THE USADEL MINIGAP IN A DIFFUSIVE NORMAL WIRE

1. Model and conventions

SN geometry: a normal wire or film of length d has a superconductor at one end. The other end is open, so that no current crosses it. SNS geometry: a normal wire of length L = 2d joins two equal superconductors with phase difference φ, −π ≤ φ ≤ π.

The coordinate s = x/d is measured from the open end (SN) or from the midpoint (SNS), and a prime means d/ds. D is the diffusion constant of the normal metal, Δ the gap of the superconductor, and E ≥ 0 the energy from the Fermi level. Define

E_d = ħD/d²,  ε = E/E_d.

The retarded Green function has normal part cos θ and anomalous parts sin θ exp(±iχ). With no pair potential and no pair breaking in the wire, it obeys the Usadel equations

θ″ − χ′² sin θ cos θ + 2iε sin θ = 0,  (χ′ sin²θ)′ = 0.  (1)

For constant χ they reduce to ħD d²θ/dx² + 2iE sin θ = 0. The local density of states is N = N₀ Re cos θ, with N₀ its normal-state value.

Boundaries are rigid: at an interface θ takes the bulk value θ_S of the superconductor,

cos θ_S = −iE/√(Δ² − E²),  sin θ_S = Δ/√(Δ² − E²),  (2)

with E read as E + i0. In the SNS wire χ(±1) = ±φ/2. At an open end θ′ = χ′ = 0. For |φ| < π the physical solution is the branch that continues from θ = π/2 at E = 0; φ = ±π is taken as a limit.

The minigap E_g is the top of the energy interval, starting at zero, in which N vanishes at every point; ε_g = E_g/E_d. The long limit is Δ/E_d → ∞ at fixed ε. The short limit is Δ/E_d → 0 at fixed E/Δ and φ.

2. Criterion for a hard gap

Put θ = π/2 + iψ, so that cos θ = −i sinh ψ and sin θ = cosh ψ. Equations (1) and (2) become

ψ″ + χ′² sinh ψ cosh ψ + 2ε cosh ψ = 0,  χ′ cosh²ψ = J,  (3)

with J constant and interface value ψ_S = artanh(E/Δ). The density of states is

N = N₀ cosh(Re ψ) sin(Im ψ).

For E < Δ, Im ψ is zero at the interface and continuous in s. Hence N vanishes at every point precisely when ψ is real at every point. At an energy with no real solution, the wire has states.

An open end forces J = 0. So does φ = 0 for a real solution, because φ = J ∫ds/cosh²ψ. Then ψ is concave and, by uniqueness of the initial-value problem, symmetric about its maximum. In the SNS wire the equal end values put that maximum at the midpoint. Both geometries thus reduce to one problem on 0 ≤ s ≤ 1:

ψ″ + 2ε cosh ψ = 0,  ψ′(0) = 0,  ψ(1) = ψ_S.  (4)

An SNS wire at φ = 0 has the same gap as an SN wire of half its length.

3. Route 1: integrate and find where the real solutions end

(a) Quadrature

Let ψ₀ = ψ(0), y = sinh ψ₀ and y_S = sinh ψ_S = E/√(Δ² − E²). Multiply (4) by 2ψ′ and integrate from s = 0:

ψ′² = 4ε(y − sinh ψ).

Take the negative root, since ψ is concave, and separate variables:

2√ε = ∫ dψ/√(y − sinh ψ), from ψ_S to ψ₀.  (5)

Substitute sinh ψ = z, with z = y − (y − y_S)t². This removes the endpoint singularity:

√ε = Φ(y, y_S) ≡ √(y − y_S) ∫₀¹ dt/√(1 + z²).  (6)

Every real solution gives a y that satisfies (6). Conversely, every such y gives a real solution, by inverting the integral.

On 0 ≤ ψ ≤ ψ₀, sinh ψ lies below its chord yψ/ψ₀. Inserting the chord in (5) and lowering the lower limit to zero gives

Φ² ≤ ψ₀²/sinh ψ₀.  (7)

So Φ vanishes as y → ∞. It also vanishes at y = y_S, and therefore has a maximum in between. As E grows, √ε rises, while that maximum falls because the range in (5) shrinks. The two cross once, and above the crossing (6) has no solution. The edge is fixed by (6) together with ∂Φ/∂y = 0. Differentiating under the integral and using (y − y_S)(1 − t²) = z − y_S gives

∫₀¹ dt (1 − z² + 2y_S z)/(1 + z²)^(3/2) = 0.  (8)

(b) Long limit

Here y_S = 0 and z = y(1 − t²), so (8) no longer contains the energy. A numerical search on 0 < y ≤ 20 finds one root,

y = 1.949,  ψ₀ = 1.421,

and (6) gives ε_g = 0.7804. For y > 20 the bound (7) lies below this value, so the maximum is global. The physical branch starts at y = 0 and climbs to it. With d = L/2 for the SNS wire,

SN:  E_g = 0.78 ħD/d²,
SNS, φ = 0:  E_g = 3.12 ħD/L².  (9)

(c) Short limit

For E < Δ, ε → 0 and the last term of the first equation (3) drops out:

ψ″ = −J² sinh ψ/cosh³ψ.

At φ = 0, ψ = ψ_S throughout, and this is real for all E < Δ. At φ ≠ 0 a real solution has J ≠ 0, so χ is monotonic and can serve as the coordinate. Put τ = tanh ψ. Since χ′ = J/cosh²ψ,

dτ/dχ = ψ′/J,  d²τ/dχ² = ψ″ cosh²ψ/J² = −τ.

The equal end values τ = E/Δ at χ = ±φ/2 select

τ = τ₀ cos χ,  τ₀ cos(φ/2) = E/Δ.  (10)

A real ψ at the midpoint needs τ₀ < 1. Conversely, for τ₀ < 1, integrating ds = cosh²ψ dχ/J over half the wire gives the finite constant

J = ∫ dχ/(1 − τ₀² cos²χ), from 0 to φ/2,

and the real solution exists. The edge is τ₀ = 1:

E_g = Δ|cos(φ/2)|.  (11)

The modulus extends the result periodically in φ. At φ = π, (10) has no solution for any E > 0, and the gap is closed.

4. Route 2: comparison bounds and a linear vector equation

(a) Lower bound by iteration

Problem (4) is equivalent to ψ = T[ψ], where

T[f](s) = ψ_S + 2ε ∫₀¹ G(s, r) cosh f(r) dr,  G(s, r) = 1 − max(s, r).

G is the Green function of −d²/ds² with zero slope at 0 and zero value at 1. Since G ≥ 0 and cosh increases for positive argument, 0 ≤ f ≤ g implies T[f] ≤ T[g].

Suppose a function u satisfies

−u″ ≥ 2ε cosh u,  u′(0) = 0,  u(1) ≥ ψ_S.  (12)

Then u(s) = u(1) + ∫₀¹ G(s, r)(−u″(r)) dr ≥ T[u](s) ≥ 0. Start from f₀ = 0 and iterate fₙ₊₁ = T[fₙ]. The sequence increases and stays below u. By monotone convergence its limit is a real solution of (4).

The series of cosh and artanh have non-negative coefficients. Each fₙ is therefore a power series in E with non-negative coefficients, and these do not decrease with n. The limit is such a series too and vanishes at E = 0, so it is the physical branch.

A real solution at one energy serves as u at every lower energy. The energies with a real solution thus form one interval, whose top is E_g. In the long limit, any u with u′(0) = 0, u(1) = 0 and u″ < 0 gives

ε_g ≥ minimum over s of −u″/(2 cosh u).  (13)

(b) Upper bound by convexity

Take a weight w, positive for s < 1, with w′(0) = 0 and w(1) = 0. Multiply (4) by w and integrate twice by parts. The boundary terms vanish, because ψ − ψ_S obeys the same end conditions as w:

∫₀¹ (−w″)(ψ − ψ_S) ds = 2ε ∫₀¹ w cosh ψ ds.

Define v(s) by sinh v = −w″/(2εw). The identity becomes

∫₀¹ w [cosh ψ − (ψ − ψ_S) sinh v] ds = 0.

The bracket is convex in ψ and least at ψ = v. A real solution therefore requires

H(ε) ≡ ∫₀¹ w [cosh v − (v − ψ_S) sinh v] ds ≤ 0.  (14)

Any ε with H > 0 lies above the edge. In the long limit H increases with ε, because |v| falls with ε and cosh v − v sinh v falls with |v|. The zero of H is then an upper bound on ε_g.

(c) Long limit

First take u = a(1 − s²). The minimum in (13) is a/cosh a, at s = 0. It is largest when a tanh a = 1, that is at a = 1.200, where it equals 1/sinh a.

Next take w = cos(πs/2). Then sinh v = π²/(8ε) is constant, and (14) reads v tanh v ≥ 1, or v ≥ a. Together,

1/sinh a ≤ ε_g ≤ π²/(8 sinh a),  or  0.663 ≤ ε_g ≤ 0.818.

To narrow the bracket, choose

u = a₁(1 − s²) + a₂ cos²(πs/2) − a₃ sin²(πs),
−u″ = 2a₁ + (π²a₂/2) cos πs + 2π²a₃ cos 2πs,

with a₁ = 1.234, a₂ = 0.1867 and a₃ = 0.00134. The minimum in (13) lies at s = 0.68 and equals 0.7793.

For the weight choose w = cos(πs/2) + b cos(3πs/2), with b = 0.03. Writing m = 2 cos πs − 1,

w = (1 + bm) cos(πs/2),  sinh v = (π²/(8ε)) (1 + 9bm)/(1 + bm).

The weight is positive for s < 1, since m ≥ −3 and b < 1/3. The zero of H is at ε = 0.7806. Hence

SN:  0.7793 ≤ E_g d²/(ħD) ≤ 0.7806,
SNS, φ = 0:  3.117 ≤ E_g L²/(ħD) ≤ 3.122.

Both ends of each bracket round to the coefficient in (9).

(d) Short limit

Return to (1) and form the complex vector

n = (sin θ cos χ, sin θ sin χ, cos θ),  n·n = 1,

with no complex conjugation in the product. The components of n″ along the θ and χ directions are θ″ − χ′² sin θ cos θ and (χ′ sin²θ)′/sin θ. By (1), both vanish at ε = 0. The component along n is −n′·n′, from differentiating n·n = 1 twice. Thus

n″ + k²n = 0,  k² = n′·n′.

Here k is constant, because (n′·n′)′ = −2k² n·n′ = 0. The equation is linear, with solution

n(s) = n(0) cos ks + n′(0) (sin ks)/k.

It gives n(1)·n(−1) = cos²k − sin²k = 1 − 2 sin²k. The boundary values give 1 − 2 sin²θ_S sin²(φ/2) for the same product. With (2),

cos²k = (Δ² cos²(φ/2) − E²)/(Δ² − E²).

The third component of n has equal end values, so cos θ = cos θ_S cos(ks)/cos k, or

cos θ(s) = −iE cos(ks)/√(Δ² cos²(φ/2) − E²).  (15)

As E rises from 0 to Δ|cos(φ/2)|, k stays real and, for φ ≠ 0, runs from |φ|/2 to π/2. Then (15) is imaginary, and N = 0 along the whole wire. Above this energy, E + i0 turns the square root into −i√(E² − Δ² cos²(φ/2)). At the midpoint,

N = N₀ E/√(E² − Δ² cos²(φ/2)) > 0.

The edge is again E_g = Δ|cos(φ/2)|. At φ = π the midpoint density equals N₀ for all E > 0.

5. Example: a model of a Cu film on Nb

Take an SN bilayer with a normal film of thickness d = 100 nm and a rigid interface. Assume D = 100 cm²/s for the film and Δ = 1.5 meV for the superconductor. The results belong to this model.

The energy scale is E_d = 0.658 meV, so Δ/E_d = 2.28. The long-limit formula (9) gives 0.514 meV. This is an upper bound at finite Δ, because Φ falls as y_S grows.

Solving (6) and (8) together, with y_S = ε/√((Δ/E_d)² − ε²), gives y = 2.41 and ε_g = 0.618. Hence

E_g = 0.4065 meV = 0.271 Δ.

The long-limit value exceeds this by 26 percent. Route 2, with the two-term weight of section 4(c) and ψ_S = artanh(E/Δ) kept in (14), gives E_g ≤ 0.4067 meV. An SNS wire of the same materials with L = 200 nm has the same gap at φ = 0.

Φ² from (6) is plotted against y for the long limit, y_S = 0, and for the Cu film with y_S held at its edge value 0.282, together with the chord bound (7). A real solution needs ε = Φ², so the maximum of each of the two lower curves is the edge. The finite Δ lowers this maximum from 0.780 to 0.618 and moves it from y = 1.95 to y = 2.41.

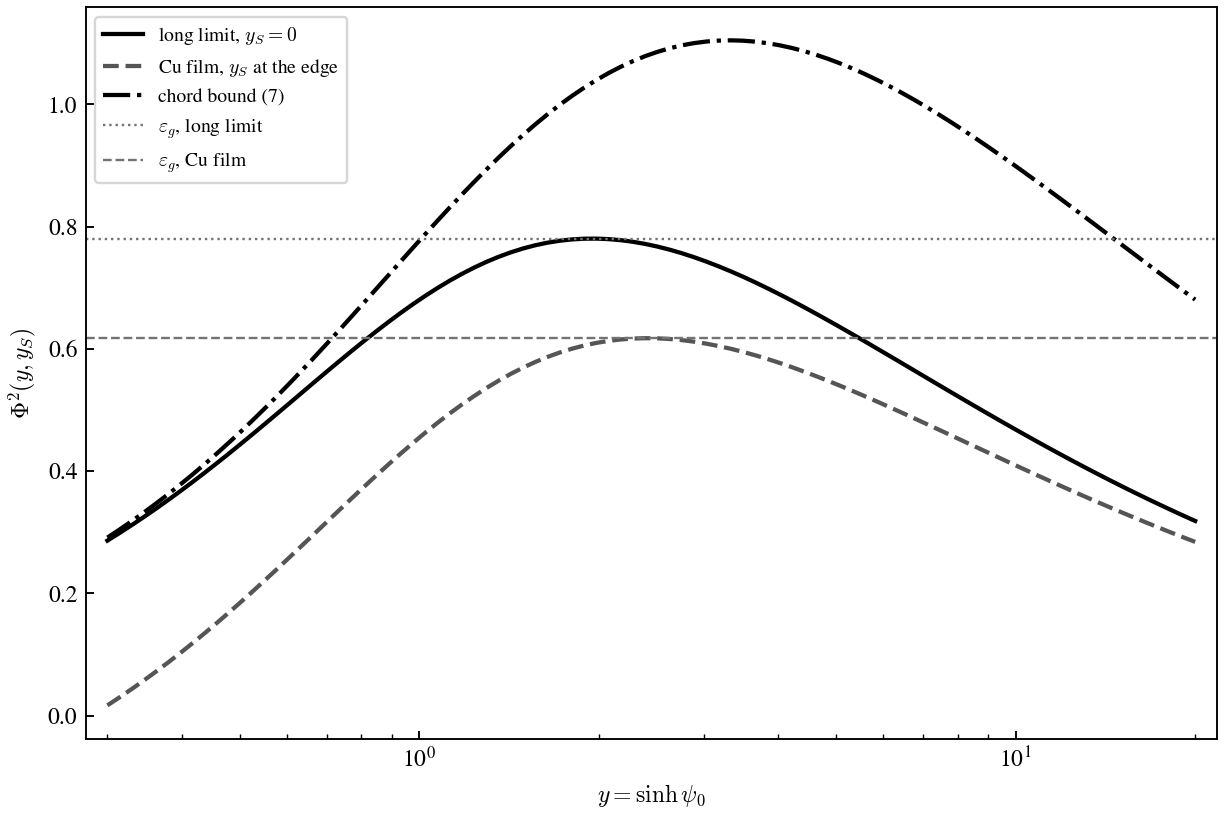

6. What each route assumes

Both routes assume:
• The Usadel equations, with a mean free path short compared with d and with √(ħD/Δ).
• Dependence on one coordinate, with uniform D.
• No pair potential, magnetic field, spin-flip or inelastic scattering in the normal metal.
• Rigid boundaries: no interface barrier, and no weakening of the superconductor by the normal metal.
• The branch that continues from E = 0, with φ = ±π taken as a limit.
• The criterion of section 2, to infer states above the edge from the absence of a real solution, except in 4(d).
• The long limit and J = 0 for (9), and the short limit for (11). Each limit is taken in the equations before the edge is sought.

Route 1 further relies on:
• The absence of explicit s in (4), which supplies the first integral.
• A numerical search to identify the maximum of Φ as the end of the physical branch.
• A monotonic χ in the short limit, so that it can replace s.

Route 2 further relies on:
• A non-negative Green function G and a cosh that increases for positive argument, for the lower bound and for the identification of the branch.
• The convexity of cosh, for the upper bound. Neither bound uses the first integral.
• One numerical minimum and one numerical zero. The trial coefficients set the width of the bracket, and every admissible choice gives valid bounds.
• The normalisation n·n = 1 and the continuation E + i0 in the short limit, which give the density of states above the edge as well as the edge itself.